# Drive strength and detuning of a spin-2 defect from the rotation polynomial

## The model and the counts

**Lecturer:** Take a model defect in a semiconductor, with an assumed spin $j=2$. We measure $\mathbf J$ in units of $\hbar$, so that $[J_x,J_y]=iJ_z$, and choose the phases of the eigenstates $|m\rangle$ of $J_z$ so that the matrix elements of $J_x$ are real and non-negative. A static field along $z$ sets the Larmor frequency $\omega_0$, and a circularly polarised drive has the angular frequency $\omega$. In the frame that turns about $z$ with the drive we assume

$$H=-\hbar(\Omega J_x+\Delta J_z),\qquad \Delta=\omega_0-\omega,\qquad \Omega>0,$$

constant during a pulse, with no terms of higher order in $\mathbf J$ and no relaxation. The change of frame leaves the populations of the states $|m\rangle$ as they are.

Each run prepares $|2\rangle$, applies one pulse and reads $m$ without error, and the runs are independent. These counts, made up for the exercise, stand for $M=$ 2000 runs at each of three pulse lengths, with $\tau=$ 100 ns.

| Record | Length | $m=2$ | $m=1$ | $m=0$ | $m=-1$ | $m=-2$ |
|---|---|---|---|---|---|---|
| 1 | $\tau$ | 41 | 297 | 659 | 731 | 272 |
| 2 | $2\tau$ | 596 | 861 | 425 | 107 | 11 |
| 3 | $\tau/2$ | 195 | 581 | 752 | 384 | 88 |

We want $\Omega$ and $\Delta$, with their errors. Write $W=\sqrt{\Omega^2+\Delta^2}$ and assume as a last premise that $W\tau<2\pi$, which means $W/2\pi<$ 10 MHz.

**Student:** A pulse of length $t$ is then a rotation,

$$U=e^{-iHt/\hbar}=e^{i\theta N},\qquad \theta=Wt,\qquad N=\mathbf n\cdot\mathbf J,$$

about the unit vector $\mathbf n=(u,0,w)$ with $u=\Omega/W$ and $w=\Delta/W$. But the unknowns sit inside the exponential of a $5\times5$ matrix. Don't I have to diagonalise it for every trial pair?

## The exponential as a polynomial

**Lecturer:** You know its eigenvalues already. For any spin $j$, a rotation carries $N$ into $J_z$, so $N$ has the eigenvalues $m=-j,\dots,j$ and

$$\prod_{m=-j}^{j}(N-m)=0.$$

Every power of $N$ above $2j$ therefore reduces to lower ones, and $e^{i\theta N}$ is a polynomial in $N$ of degree at most $2j$. That polynomial is fixed by taking the value $e^{i\theta m}$ at each of the $2j+1$ eigenvalues.

**Student:** That trades a diagonalisation for $2j+1$ linear equations.

**Lecturer:** We can solve them for all $j$ at once. Put $s=\sin(\theta/2)$, $c=\cos(\theta/2)$ and $\lambda=2m$. The integer $\lambda$ has the parity of $2j$, and $|\lambda|\le2j$. Expand

$$e^{i\theta m}=(c\pm is)^{|\lambda|},$$

where the sign is that of $\lambda$, by the binomial theorem, and replace each $c^2$ by $1-s^2$. The terms with an even power of $c$ become a polynomial $G(s)$, and those with an odd power become $c$ times a polynomial $K(s)$:

$$e^{i\theta m}=G(s)+c\,K(s).\tag{1}$$

Here $G$ has degree at most $2j$, and its powers of $s$ have the parity of $2j$. The degree of $K$ is at most $2j-1$, and its powers have the opposite parity.

For $|\theta|<\pi$ we also have $\theta/2=\arcsin s$ and $c=\sqrt{1-s^2}$, so the same quantity is

$$e^{i\theta m}=\sum_{k=0}^{\infty}\frac{(i\lambda)^k}{k!}(\arcsin s)^k.$$

The arcsine is odd, so term $k$ has the parity of $k$, while $c$ is even in $s$. Matching parities with (1) gives

$$G=\sum_{2j-k\ \text{even}}\frac{(i\lambda)^k}{k!}(\arcsin s)^k,\qquad K=\sum_{2j-k\ \text{odd}}\frac{(i\lambda)^k}{k!}\frac{(\arcsin s)^k}{\sqrt{1-s^2}}.$$

Now expand each term in powers of $s$ and cut it off after $s^{2j-\epsilon}$, with $\epsilon=0$ for even $2j-k$ and $\epsilon=1$ for odd $2j-k$.

**Student:** I object. If you cut off a series you make an error, and our $s$ need not be small.

**Lecturer:** Look at the left sides. They are polynomials with no powers above $s^{2j-\epsilon}$. At each higher power the contributions of the different $k$ must add up to zero, so what we discard sums to zero.

Term $k$ starts at $s^k$, so all terms with $k>2j$ disappear. From each remaining term take out the factor $s^k$. What is left is a series in $x=s^2$, kept through the order $(2j-k-\epsilon)/2=\lfloor j-k/2\rfloor$. The resulting coefficients are the same for every eigenvalue $m$, so we may replace $\lambda$ by $2N$:

$$e^{i\theta\,\mathbf n\cdot\mathbf J}=\sum_{k=0}^{2j}\frac{A_k(\theta)}{k!}\,(2i\,\mathbf n\cdot\mathbf J)^k,\tag{2}$$

$$A_k=s^k\,c^{\epsilon}\;T_{\lfloor j-k/2\rfloor}\!\left[\left(\frac{\arcsin\sqrt x}{\sqrt x}\right)^{k}(1-x)^{-\epsilon/2}\right].$$

The symbol $T_l$ means the Taylor polynomial in $x$ through $x^l$. This is the Curtright–Fairlie–Zachos formula.

**Student:** You used $|\theta|<\pi$ to get the arcsine. Our pulses may turn the spin much further.

**Lecturer:** After the truncation each $A_k$ is a polynomial in $s$ and $c$. Both sides of (2) are thus entire functions of $\theta$, and they agree on an interval. By the identity theorem they agree for all $\theta$, provided the prefactor $c$ is taken as $\cos(\theta/2)$ with its sign.

**Student:** Then for $j=1/2$ I get $A_0=c$ and $A_1=s$, so $U=c+2isN$. For $j=2$ I need $\arcsin\sqrt x/\sqrt x=1+x/6+\dots$ and $(1-x)^{-1/2}=1+x/2+\dots$, which give

$$A_0=1,\quad A_1=sc\left(1+\tfrac23s^2\right),\quad A_2=s^2\left(1+\tfrac13s^2\right),\quad A_3=s^3c,\quad A_4=s^4.$$

The propagator is

$$U=1+2isc\left(1+\tfrac23s^2\right)N-2s^2\left(1+\tfrac13s^2\right)N^2-\tfrac{4i}{3}s^3c\,N^3+\tfrac23s^4N^4.\tag{3}$$

## What one record measures

**Lecturer:** Apply it to $|2\rangle$. Going down from $m=2$, the elements of $J_x$ between neighbouring states are $1$, $\sqrt6/2$, $\sqrt6/2$ and $1$. Let $r=2-m$ count the steps down. Repeated multiplication by $N=uJ_x+wJ_z$, with $u^2+w^2=1$, gives these components of $N^k|2\rangle$:

| $r$ | $k=1$ | $k=2$ | $k=3$ | $k=4$ |
|---|---|---|---|---|
| 0 | $2w$ | $1+3w^2$ | $w(5+3w^2)$ | $\frac12(5+24w^2+3w^4)$ |
| 1 | $u$ | $3uw$ | $\frac12u(5+9w^2)$ | $3uw(4+w^2)$ |
| 2 | $0$ | $\frac{\sqrt6}{2}u^2$ | $\frac{3\sqrt6}{2}u^2w$ | $\frac{\sqrt6}{2}u^2(4+3w^2)$ |
| 3 | $0$ | $0$ | $\frac32u^3$ | $3u^3w$ |
| 4 | $0$ | $0$ | $0$ | $\frac32u^4$ |

**Student:** With (3), the last row gives the amplitude $s^4u^4$. The row above it gives $-2is^3u^3(c+isw)$, and the middle row gives $-\sqrt6\,s^2u^2(c+isw)^2$. The other two collect in the same way, so

$$\langle 2-r|U|2\rangle=\binom4r^{1/2}(c+isw)^{4-r}(isu)^r.$$

Since $|c+isw|^2=1-s^2u^2$, the probabilities are binomial:

$$P_r=\binom4r p^r(1-p)^{4-r},\qquad p=a\sin^2\frac{Wt}{2},\qquad a=u^2.\tag{4}$$

That is bad news. All five populations depend on the single number $p$, and we have two unknowns.

**Lecturer:** Yes, one record cannot separate the angle from the axis. First get the best $p$ from each. With $M_r$ counts in cell $r$, the log-likelihood is $\sum_rM_r[r\ln p+(4-r)\ln(1-p)]$ plus a constant. Setting its derivative to zero gives the estimate

$$\hat p=\frac{1}{4M}\sum_r rM_r,\qquad \sigma^2=\frac{p(1-p)}{4M}.\tag{5}$$

By (4), $r$ has mean $4p$ and variance $4p(1-p)$ in one run. The estimate is therefore unbiased, and $\sigma^2$ is its variance. From now on $p_i$ denotes the estimate from record $i$, and we evaluate all error formulas at the estimates.

**Student:** But (5) returns a number for any counts at all, even if the motion was no rotation.

**Lecturer:** The shape of the distribution tests that. Form $\chi^2=\sum_r(M_r-MP_r)^2/(MP_r)$ with the fitted $p$. By Pearson's theorem, if the model holds and the expected counts are large, this follows the chi-squared distribution with three degrees of freedom: five cells, less one for the fixed total and one for the fitted parameter.

| Record | $p_i$ | $\sigma_i$ | $\chi^2$ |
|---|---|---|---|
| 1 | 0.6120 | 0.0054 | 2.1 |
| 2 | 0.2595 | 0.0049 | 1.7 |
| 3 | 0.4486 | 0.0056 | 2.8 |

All three values lie below 3, the mean of that distribution, so this test gives no reason to reject (4).

## The inversion

**Lecturer:** From here on let $\theta=W\tau$, with $s$ and $c$ referring to this angle. The first two records give $p_1=as^2$ and $p_2=a\sin^2\theta=4as^2c^2$. Dividing one by the other removes $a$:

$$c^2=\frac{p_2}{4p_1},\qquad a=\frac{p_1}{s^2}=\frac{4p_1^2}{4p_1-p_2}.\tag{6}$$

Then

$$\Omega=\frac{\theta}{\tau}\sqrt a,\qquad |\Delta|=\frac{\theta}{\tau}\sqrt{1-a}.\tag{7}$$

For $p_1>0$, a solution with $0<a\le1$ exists when $p_2\le4p_1(1-p_1)$. Our data meet that condition, and they give $c^2=$ 0.1060 and $a=$ 0.6846.

**Student:** You have found $c^2$, though, and two angles below $2\pi$ share it. I get $\theta=$ 2.478 rad for positive $c$ and $\theta=$ 3.805 rad for negative $c$. Why shouldn't I take the smaller one?

**Lecturer:** Nothing in those two records favours either. The angles add up to $2\pi$, and $\sin^2(l\theta/2)$ is unchanged by $\theta\to2\pi-\theta$ for every integer $l$. No pulse lasting a whole multiple of $\tau$ can distinguish them. For the half-length pulse, however, (4) predicts

$$p_*=a\sin^2\frac\theta4=\frac a2(1-c),\tag{8}$$

which depends on the sign of $c$. The smaller angle predicts 0.231 and the larger predicts 0.454. Record 3 gave 0.449, so we take the larger angle. Equation (7) then yields $\Omega/2\pi=$ 5.010 MHz and $|\Delta|/2\pi=$ 3.401 MHz.

What does the half-length pulse see that the other two miss? The plot shows $p=a\sin^2(\theta t/2\tau)$ against the pulse length for $\theta=$ 2.478 rad and $\theta=$ 3.805 rad, both with $a=$ 0.6846, together with our three estimates $p_i$. Both curves pass through records 1 and 2, but at $t=\tau/2$ they lie far apart, and only the one for the larger angle comes close to record 3.

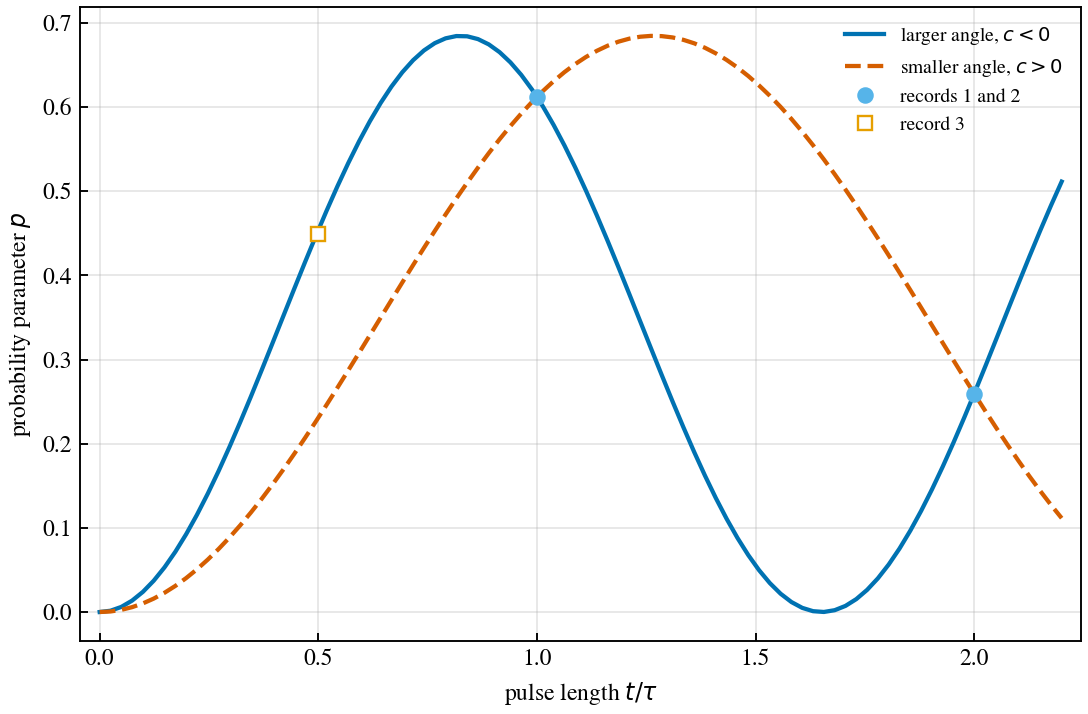

**Student:** I could still add $4\pi$ to the angle, or reverse the detuning, without changing any of the three records.

**Lecturer:** Our premise $W\tau<2\pi$ excludes the first. The second is a real ambiguity of these data, because (4) is even in $\Delta$. To remove it you would repeat the records with the drive frequency raised by a known amount $\omega_s$. That changes $\Delta^2$ by $\omega_s^2-2\Delta\omega_s$, which reveals the sign.

## How the errors carry through

**Student:** For the errors, can I find those of $\theta$ and $a$ and add them in quadrature in (7)?

**Lecturer:** No, both are built from the same two records. Go back to the independent relative errors $d_i=\delta p_i/p_i$, whose standard deviations are $\nu_i=\sigma_i/p_i$, and work to first order in them. Put $\kappa=\cot(\theta/2)$. The logarithmic differential of the first equation in (6) is $-\delta\theta/\kappa=d_2-d_1$. That of the second is $\delta a/a=d_1-\kappa\,\delta\theta$. Hence

$$\delta\theta=\kappa(d_1-d_2),\qquad \frac{\delta a}{a}=(1-\kappa^2)d_1+\kappa^2d_2.\tag{9}$$

With $g=a/(1-a)=\Omega^2/\Delta^2$, equation (7) gives the relative errors

$$X_1=\frac{\delta\Omega}{\Omega}=\frac{\delta\theta}{\theta}+\frac{\delta a}{2a},\qquad X_2=\frac{\delta|\Delta|}{|\Delta|}=\frac{\delta\theta}{\theta}-g\,\frac{\delta a}{2a}.$$

Inserting (9), we get $X_\alpha=L_{\alpha1}d_1+L_{\alpha2}d_2$, where

$$L=\begin{pmatrix}\dfrac\kappa\theta+\dfrac{1-\kappa^2}{2}&-\dfrac\kappa\theta+\dfrac{\kappa^2}{2}\\[2ex]\dfrac\kappa\theta-g\,\dfrac{1-\kappa^2}{2}&-\dfrac\kappa\theta-g\,\dfrac{\kappa^2}{2}\end{pmatrix}.\tag{10}$$

Because $d_1$ and $d_2$ are independent,

$$\operatorname{Cov}(X_\alpha,X_\beta)=L_{\alpha1}L_{\beta1}\nu_1^2+L_{\alpha2}L_{\beta2}\nu_2^2.$$

**Student:** Here $\kappa=$ −0.344 and $g=$ 2.17. The first row of $L$ has the entries 0.350 and 0.150, and the second has −1.05 and −0.0382. With $\nu_1=$ 0.89 % and $\nu_2=$ 1.9 %, I find relative errors of 0.42 % for $\Omega$ and 0.93 % for $|\Delta|$. Their correlation coefficient is −0.79. Why is the detuning the worse of the two, and does the correlation matter?

**Lecturer:** An error in $a$ tilts the axis. That raises one component of the frequency and lowers the other, and its relative effect on $|\Delta|$ is $g$ times that on $\Omega$. At fixed $\Omega$ this factor grows without bound as $\Delta\to0$.

To see the correlation at work, ask for the error of $W$. Equation (9) gives its relative standard deviation directly, as $|\kappa|\sqrt{\nu_1^2+\nu_2^2}/\theta=$ 0.19 %. You get the same from $\delta W/W=aX_1+(1-a)X_2$ if you keep the covariance. If you drop it, you get the larger value 0.41 %.

**Student:** All of that is first order, and (6) is far from linear.

**Lecturer:** Then test it on the scale of the noise. Raise $p_1$ by $\sigma_1$ and solve (6) and (7) again. The value of $\Omega/2\pi$ moves by 15.6 kHz, where (10) predicts 15.6 kHz. The value of $|\Delta|/2\pi$ moves by -31.8 kHz, where (10) predicts -31.7 kHz.

## Using the third record in full

**Student:** You chose the angle by comparing numbers without error bars. The prediction $p_*$ has an error of its own.

**Lecturer:** It follows from (8) and (9). With $b=c/[2(1-c)]$,

$$\frac{\delta p_*}{p_*}=B_1d_1+B_2d_2,\qquad B_1=1-\kappa^2+b,\qquad B_2=\kappa^2-b.$$

Record 3 is independent of the other two, so the residual $D=p_3-p_*$ has the variance

$$S=\sigma_3^2+p_*^2\left(B_1^2\nu_1^2+B_2^2\nu_2^2\right).$$

For the smaller angle $D/\sqrt S=$ 36, and for the larger it is −0.76. The first is more than thirty standard deviations from zero, and the second is within one.

**Student:** Then you have spent a third of the runs on a choice between two angles. Can't they improve the numbers too?

**Lecturer:** They can. On the correct branch $D$ has zero mean to first order, and it is correlated with our errors:

$$C_\alpha=\operatorname{Cov}(X_\alpha,D)=-p_*\left(L_{\alpha1}B_1\nu_1^2+L_{\alpha2}B_2\nu_2^2\right).$$

Multiply each estimate by $1-\gamma_\alpha D$. Its relative error becomes $X_\alpha-\gamma_\alpha D$, with the variance $\operatorname{Var}X_\alpha-2\gamma_\alpha C_\alpha+\gamma_\alpha^2S$. This is least for

$$\gamma_\alpha=\frac{C_\alpha}{S},\qquad \operatorname{Var}(X_\alpha-\gamma_\alpha D)=\operatorname{Var}X_\alpha-\frac{C_\alpha^2}{S}.\tag{11}$$

We have $\gamma_1=$ −0.345 and $\gamma_2=$ 0.674. The three records together give the model's parameters, each with one standard deviation:

- $\Omega/2\pi=$ (5.001 ± 0.018) MHz,
- $|\Delta|/2\pi=$ (3.413 ± 0.028) MHz.

## Errors that repetition leaves behind

**Student:** Those errors fall as $M^{-1/2}$, but they take the preparation on trust. Suppose a fraction $f$ of the runs starts in $|1\rangle$.

**Lecturer:** We can find the bias without a new column of $U$. The commutator of $N$ with a component of $\mathbf J$ is a linear combination of components, and hence so is $U^\dagger J_zU$. In a state $|m\rangle$ the means of $J_x$ and $J_y$ vanish, so the final mean of $J_z$ is proportional to the initial $m$. For $m=2$ it is $2-4p$ by (4), and for general $m$ it is therefore $m(1-2p)$.

Your mixture starts with a mean $m$ of $2-f$. The estimate (5) is the sample mean of $(2-m)/4$ at readout, so its expectation is

$$\frac{2-(2-f)(1-2p)}{4}=p+\frac f4(1-2p).$$

Each record is pulled towards $p=1/2$ by $\delta p_i=f(1-2p_i)/4$.

**Student:** And these shifts go through the same linear formulas as the noise. The first two give $X_\alpha$ by (10), all three give the shift $\delta D=\delta p_3-p_*(B_1d_1+B_2d_2)$, and the relative bias of the final estimate is $X_\alpha-\gamma_\alpha\,\delta D$. For an assumed $f=$ 0.02, to first order, $\Omega/2\pi$ comes out too high by 4.0 kHz and $|\Delta|/2\pi$ by 5.0 kHz.

**Lecturer:** Both biases are smaller than the statistical errors of 18 kHz and 28 kHz. They do not depend on $M$, since $M$ cancels from $\gamma_\alpha$. At that $f$, the statistical error of $\Omega$ falls to the size of its bias at 4.0 × 10⁴ runs per record, and that of $|\Delta|$ does so at 6.2 × 10⁴ runs per record.